# Exposure noise of random telegraph dark current: comments in the margin

**The line under comment.** A defect centre in a silicon pixel switches the dark current between $I_0$ and $I_0+D$, with $D>0$. Over an exposure $T$ this switching adds the charge variance

$$V(T)=2D^2p(1-p)\,\tau^2\left[\frac{T}{\tau}-1+e^{-T/\tau}\right],\qquad \frac1\tau=\frac1{\tau_0}+\frac1{\tau_1}.$$

**Conventions.** Write $I(t)=I_0+D\,s(t)$, where $s=0$ in the low state and $s=1$ in the high state. Currents are in electrons per second and charges in electrons, so variances are in electrons squared. The mean dwell times are $\tau_0$ in the low state and $\tau_1$ in the high state, and $p$ is the probability of the high state, with $0<p<1$.

**Premises.** Dwell times are independent and exponentially distributed. The switching is stationary, so an exposure begins in the high state with probability $p$. The pixel integrates its current linearly and without saturation.

---

## 1. Beside "$1/\tau=1/\tau_0+1/\tau_1$"

**Problem.** At any moment the centre has one exit open: upward if it is low, downward if it is high. Why does the relaxation rate contain the sum of both exit rates? Find the probability $P(t)$ of the high state for a given $P(0)$, and express $\tau$ through $p$ and either dwell time.

**Solution.** An exponential dwell time with mean $\tau_0$ has the constant exit rate $1/\tau_0$, and likewise for $\tau_1$. The probability $P$ gains from the low state and loses to it:

$$\frac{dP}{dt}=\frac{1-P}{\tau_0}-\frac{P}{\tau_1}=\frac1{\tau_0}-\frac{P}{\tau}.$$

Raise $P$ by a small amount $\epsilon$. The loss grows by $\epsilon/\tau_1$, and the gain shrinks by $\epsilon/\tau_0$, because fewer members of the ensemble are left in the low state. Both changes push $P$ back, so the two rates add. The sum belongs to the ensemble, while each single centre still leaves its state at one rate.

Setting the derivative to zero gives the stationary value

$$p=\frac{\tau}{\tau_0}=\frac{\tau_1}{\tau_0+\tau_1}.$$

The deviation $P-p$ obeys $d(P-p)/dt=-(P-p)/\tau$, hence

$$P(t)=p+[P(0)-p]\,e^{-t/\tau}.$$

From $p=\tau/\tau_0$ and $1-p=\tau/\tau_1$ follow two forms that are used repeatedly below:

$$\tau=p\,\tau_0=(1-p)\,\tau_1 .$$

The correlation time is therefore shorter than either dwell time. For a centre that is rarely high, it lies near the short dwell time $\tau_1$, from which it differs by the fraction $p$.

---

## 2. Beside "the autocovariance is $p(1-p)e^{-|u|/\tau}$"

**Problem.** Derive the covariance $C(u)$ of $s(t)$ and $s(t+u)$. Long low intervals and short high ones might suggest a covariance that distinguishes past from future. Show that it does not.

**Solution.** Take $u\ge 0$. The product $s(t)s(t+u)$ equals 1 when both values are high and is 0 otherwise. Its mean is the probability $p$ of a high start, times the probability of being high again after $u$. The latter is the result of Problem 1 with $P(0)=1$:

$$\langle s(t)s(t+u)\rangle=p\left[p+(1-p)e^{-u/\tau}\right].$$

Subtracting $\langle s\rangle^2=p^2$ leaves

$$C(u)=p(1-p)\,e^{-u/\tau}.$$

For negative $u$, stationarity allows a shift of the time origin by $|u|$, which exchanges the two factors. Thus $C(-u)=C(u)$, and $|u|$ stands in the exponent.

The joint probabilities show the same symmetry. "Low now, high after $u$" has probability $(1-p)\cdot p(1-e^{-u/\tau})$. "High now, low after $u$" has probability $p\cdot(1-p)(1-e^{-u/\tau})$. They are equal: the rarer state is left at the higher rate, and the two effects compensate. The asymmetry of the centre enters $C$ through the prefactor $p(1-p)$ and through the value of $\tau$, while the shape in $u$ remains one exponential.

The constant $I_0$ has no covariance, so the current has the autocovariance $D^2C(u)$.

---

## 3. Beside "integrating over the exposure gives"

**Problem.** The integrated current is $\Lambda=\int_0^T I(t)\,dt$. Reduce its variance from a double integral to a single one, explain the weight that appears, and carry out the integration.

**Solution.** The variance of an integral is the double integral of the covariance:

$$V=D^2\int_0^T\!\!\int_0^T C(t-t')\,dt'\,dt .$$

The integrand is symmetric under exchange of $t$ and $t'$. The square therefore contributes twice the triangle $t>t'$. In that triangle, use $u=t-t'$ and $t'$ as coordinates; the Jacobian is 1. For a fixed lag $u$, the earlier time $t'$ runs from 0 to $T-u$, since the later time $t'+u$ must still lie within the exposure. The weight $T-u$ is thus the length of time over which pairs with lag $u$ fit into the exposure:

$$V=2D^2p(1-p)\int_0^T (T-u)\,e^{-u/\tau}\,du .$$

Integrate by parts, with $-\tau e^{-u/\tau}$ as the antiderivative of the exponential:

$$\int_0^T (T-u)e^{-u/\tau}du=\tau T-\tau\int_0^T e^{-u/\tau}du=\tau T-\tau^2\left(1-e^{-T/\tau}\right).$$

Taking out $\tau^2$ gives the bracket of the opening formula:

$$V(T)=2D^2p(1-p)\,\tau^2\left[\frac T\tau-1+e^{-T/\tau}\right].$$

The two triangles give the leading factor of two. The term $-1+e^{-T/\tau}$ comes from the missing pairs near the ends of the exposure, where the weight is $T-u$ instead of $T$ and the lag stops at $T$.

---

## 4. Beside "for short and for long exposures"

**Problem.** Let $x=T/\tau$ and $g(x)=x-1+e^{-x}$. Find the two limiting laws of $V$, show that each is also an upper bound, and determine how $V/T$ depends on $T$.

**Solution.** The function satisfies $g(0)=g'(0)=0$, with $g'(x)=1-e^{-x}$ and $g''(x)=e^{-x}$. For $x>0$ we have $g''<1$, and two integrations from 0 give $g<x^2/2$. Also $g'<1$, and one integration gives $g<x$. Therefore

$$V<D^2p(1-p)\,T^2,\qquad V<2D^2p(1-p)\,\tau\,T .$$

As $x\to0$, the expansion of the exponential gives $g/(x^2/2)\to1$, so $V$ approaches the first bound. The state is then frozen during the exposure. The centre adds the charge $DT$ with probability $p$ and nothing with probability $1-p$, and $D^2T^2p(1-p)$ is the variance of this two-valued charge.

As $x\to\infty$, $g/x\to1$, and $V$ approaches the second bound. The exposure then averages over many correlation times, and the variance grows in proportion to $T$.

The bounds are equal at $T=2\tau$. There $g/x=(1+e^{-2})/2$, so the variance is 0.568 of either bound. Switching from one limiting law to the other at this point overestimates $V$ by the inverse of that fraction.

The ratio $V/T$ is proportional to $g(x)/x$, whose derivative is

$$\frac{d}{dx}\frac{g(x)}{x}=\frac{1-(1+x)e^{-x}}{x^2}.$$

Since $e^x>1+x$ for $x>0$, the derivative is positive. The telegraph variance per unit exposure time rises steadily from 0 towards $2D^2p(1-p)\tau$.

---

## 5. Beside "where $\tau_0$ and $\tau_1$ are the mean dwell times"

**Problem.** Do the two means suffice to fix the variance? Keep the dwell times independent with means $\tau_0,\tau_1$, but let them have arbitrary finite variances $v_0,v_1$. Find the limit of $V/T$ for long exposures.

**Solution.** One cycle consists of a high dwell $X$ and the following low dwell $Y$. The fraction of time spent high is still $p=\tau_1/(\tau_0+\tau_1)$. In one cycle the high time exceeds its average share by

$$X-p(X+Y)=(1-p)X-pY .$$

The mean of this excess is $(1-p)\tau_1-p\tau_0=0$. Its variance is $(1-p)^2v_1+p^2v_0$, because $X$ and $Y$ are independent. Cycles are independent of each other and occur at the mean rate $1/(\tau_0+\tau_1)$. The variance theorem for renewal–reward processes, which requires finite second moments, then gives

$$\lim_{T\to\infty}\frac{V}{T}=D^2\,\frac{(1-p)^2v_1+p^2v_0}{\tau_0+\tau_1}.$$

For exponential dwell times, $v_1=\tau_1^2$ and $v_0=\tau_0^2$. By Problem 1 both terms in the numerator equal $\tau^2$, and $\tau_0+\tau_1=\tau/[p(1-p)]$. The limit becomes $2D^2p(1-p)\tau$, in agreement with Problem 4 by a route that uses no autocovariance.

For dwell times of fixed length, $v_0=v_1=0$ and the limit vanishes. Two centres with the same $D$, $\tau_0$ and $\tau_1$ can thus differ in exposure noise. The means fix $V$ once the exponential distribution is a premise, and that premise belongs to the statement of the result.

---

## 6. Beside "adds"

**Problem.** To what is $V$ added? Let the electrons be generated independently of each other once the history $s(t)$ is given. Find the variance of the collected number $N$, and decide when the telegraph part exceeds the shot part.

**Solution.** For a given history, $N$ is Poisson distributed with mean $\Lambda$, and its conditional variance is also $\Lambda$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\operatorname{Var}N=\langle\Lambda\rangle+\operatorname{Var}\Lambda=(I_0+pD)\,T+V(T).$$

The step $D$ enters twice. It raises the shot noise through the mean current, linearly in $D$, and it produces $V$, quadratically in $D$.

The ratio of telegraph to shot variance is

$$r(T)=\frac{V(T)}{(I_0+pD)T}=r_\infty\,\frac{g(x)}{x},\qquad r_\infty=\frac{2D^2p(1-p)\tau}{I_0+pD}.$$

By Problem 4, $g(x)/x$ rises from 0 to 1. If $r_\infty\le1$, the shot part is larger at every exposure. If $r_\infty>1$, there is one exposure at which both parts are equal, and the telegraph part is larger beyond it.

---

## 7. Beside "stationary"

**Problem.** The variance $V$ refers to exposures that sample the stationary ensemble. Suppose instead that noise is estimated from the difference of two successive exposures of length $T$, separated by an idle time $\delta\ge0$. What does half the variance of the difference give?

**Solution.** Let $\Lambda_1$ and $\Lambda_2$ be the integrated currents. Times in the first exposure are $t$, and times in the second are $T+\delta+w$, with $t$ and $w$ between 0 and $T$. The lag is $T+\delta+w-t$, and the double integral factorises:

$$K=\operatorname{Cov}(\Lambda_1,\Lambda_2)=D^2p(1-p)\,e^{-(T+\delta)/\tau}\int_0^T e^{t/\tau}dt\int_0^T e^{-w/\tau}dw .$$

The integrals are $\tau(e^{T/\tau}-1)$ and $\tau(1-e^{-T/\tau})$. Absorbing $e^{-T/\tau}$ into the first gives

$$K=D^2p(1-p)\,\tau^2e^{-\delta/\tau}\left(1-e^{-T/\tau}\right)^2 .$$

For a given history the Poisson fluctuations of the two exposures are independent, so $K$ is also the covariance of the two electron numbers. Hence

$$\tfrac12\operatorname{Var}(N_2-N_1)=(I_0+pD)T+V-K .$$

The difference misses the part $K$ of the telegraph variance, because the integrated currents of the two exposures are positively correlated.

A check is available at $\delta=0$. Two adjoining exposures form one of doubled length, whose telegraph variance must be twice the sum $V(T)+K$. Dividing by $2D^2p(1-p)\tau^2$ turns this into $g(2x)=2g(x)+(1-e^{-x})^2$. Expanding the square gives $2x-1+e^{-2x}$ on the right, which is $g(2x)$.

---

## 8. Beside "for an asymmetric centre"

**Problem.** A model centre occupies its high state 10 percent of the time. Assumed parameters are a mean high dwell time $\tau_1=$ 50 ms, a step $D=$ 200 electrons per second and a low level $I_0=$ 20 electrons per second. The exposure is 100 ms. Find (a) the telegraph and total noise, (b) the exposure at which telegraph and shot variance are equal, (c) how the variance is distributed over the exposures, and (d) what back-to-back differences give.

**Solution.** *(a) Noise.* Problem 1 gives the low dwell time $\tau_0=\tau_1(1-p)/p=$ 450 ms and the correlation time $\tau=(1-p)\tau_1=$ 45 ms. The exposure spans $x=T/\tau=$ 2.22 correlation times. The opening formula yields

$$V=19.4\ \text{electrons}^2,\qquad \sqrt V=4.40\ \text{electrons}.$$

The frozen-state bound of Problem 4 is 36 electrons², and the long-exposure bound is 32.4 electrons². Putting the long dwell time $\tau_0$ in place of $\tau$ would give 33.5 electrons², which is 1.73 times the correct value.

The shot variance is $(I_0+pD)T=$ 4 electrons². The total variance is 23.4 electrons², a standard deviation of 4.84 electrons.

A symmetric centre with the same $D$ and $\tau$ has $p(1-p)=1/4$ and a telegraph variance larger by the factor 2.78. The mirrored centre, with $p$ and $1-p$ exchanged at the same $D$ and $\tau$, has the same $V$, but its shot variance is 20 electrons² because its mean current is higher.

The telegraph variance follows the frozen-state bound in short exposures and bends over towards the long-exposure bound in long ones, overtaking the shot variance on the way. All four quantities are plotted against the exposure $T$ for the model centre, with $p=$ 10 percent, $\tau_1=$ 50 ms, $D=$ 200 electrons per second and $I_0=$ 20 electrons per second held fixed.

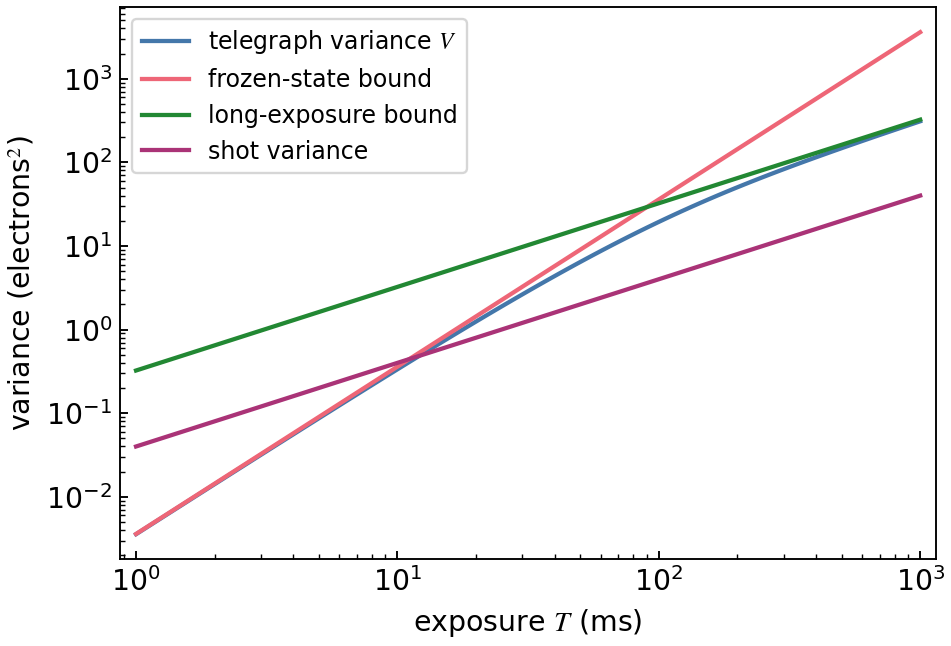

*(b) Equal parts.* The limiting ratio of Problem 6 is $r_\infty=$ 8.10, which exceeds 1, so a crossing exists. Solving $g(x)/x=1/r_\infty$ gives $x=$ 0.270 and an exposure of 12.1 ms. Values on both sides of it are:

| Exposure (ms) | Telegraph variance (electrons²) | Shot variance (electrons²) | Ratio $r$ |
|---|---|---|---|
| 10 | 0.335 | 0.400 | 0.837 |
| 100 | 19.4 | 4 | 4.85 |
| 1000 | 309 | 40 | 7.74 |

*(c) Distribution over exposures.* An exposure contains no high time if it starts low and stays low. This has the probability

$$f_0=(1-p)\,e^{-T/\tau_0}=0.721.$$

More than half of all exposures therefore have the same integrated current $I_0T$, which lies $pDT=$ 2 electrons below the mean. Their contribution to the variance is $f_0(pDT)^2$, a fraction 0.149 of $V$. The remaining exposures, a fraction 0.279 of the total, carry the fraction 0.851 of the telegraph variance. At the other end, the centre stays high throughout with probability $p\,e^{-T/\tau_1}=$ 0.0135 and then adds the full charge $DT=$ 20 electrons.

*(d) Differences.* For back-to-back exposures, $\delta=0$ and Problem 7 gives $K=$ 5.80 electrons². Half the variance of the difference is 17.6 electrons², compared with the total of 23.4 electrons² from (a). The difference misses the fraction $K/V=$ 0.299 of the telegraph variance.

These numbers belong to the model centre with its assumed dwell time, step and low level. They rest on exponential dwell times, stationary switching, and Poisson generation at a given state.